An eigenvalue tells us how far a level still has to move; its eigenvector tells us how fast it is moving. Take an unrelaxed 87-atom diamond-lattice cluster in an $sp^3$ tight-binding model with round parameters, representing no particular material. Raise its dangling hybrids by an energy $\delta$. The lowest empty level $E$ climbs towards $\lambda_c$, its value with those hybrids deleted, at a rate $dE/d\delta=\langle P\rangle$, its weight on them.

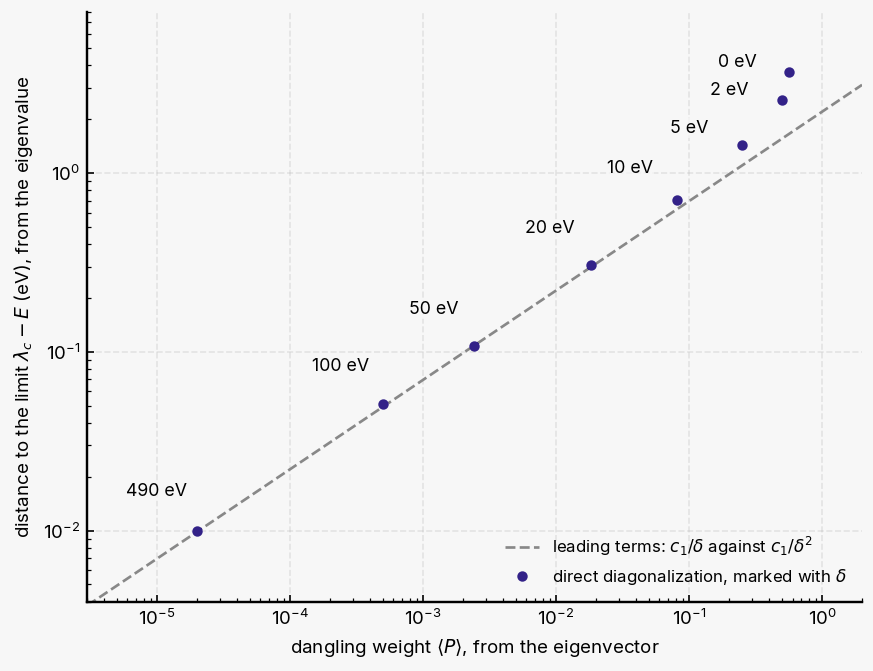

At large $\delta$ the remaining distance is $\zeta=\lambda_c-E\simeq c_1/\delta$, where $c_1$ measures the level's coupling to the raised hybrids. Differentiating gives $\langle P\rangle\simeq c_1/\delta^2$, hence

$$\zeta^2\simeq c_1\langle P\rangle .$$

The dashed line crosses $\langle P\rangle=10^{-2}$ near 0.22 eV, so $c_1\approx4.8$ eV². For $\delta=20$ eV the leading term then predicts $\zeta\approx0.24$ eV. Compare the height of the point marked 20 eV: the prediction is clearly off, yet the point lies almost on the line.

The next term explains why. With $\zeta=c_1/\delta-c_2/\delta^2$, both $\zeta^2$ and $c_1\langle P\rangle$ acquire the same correction, $-2c_1c_2/\delta^3$. It slides the point along the line; only higher orders lift it off, as they visibly do at 10 eV. For the two topmost points, $\delta$ is smaller than the spread of the dangling hybrids' own energies, and the expansion in $1/\delta$ itself fails.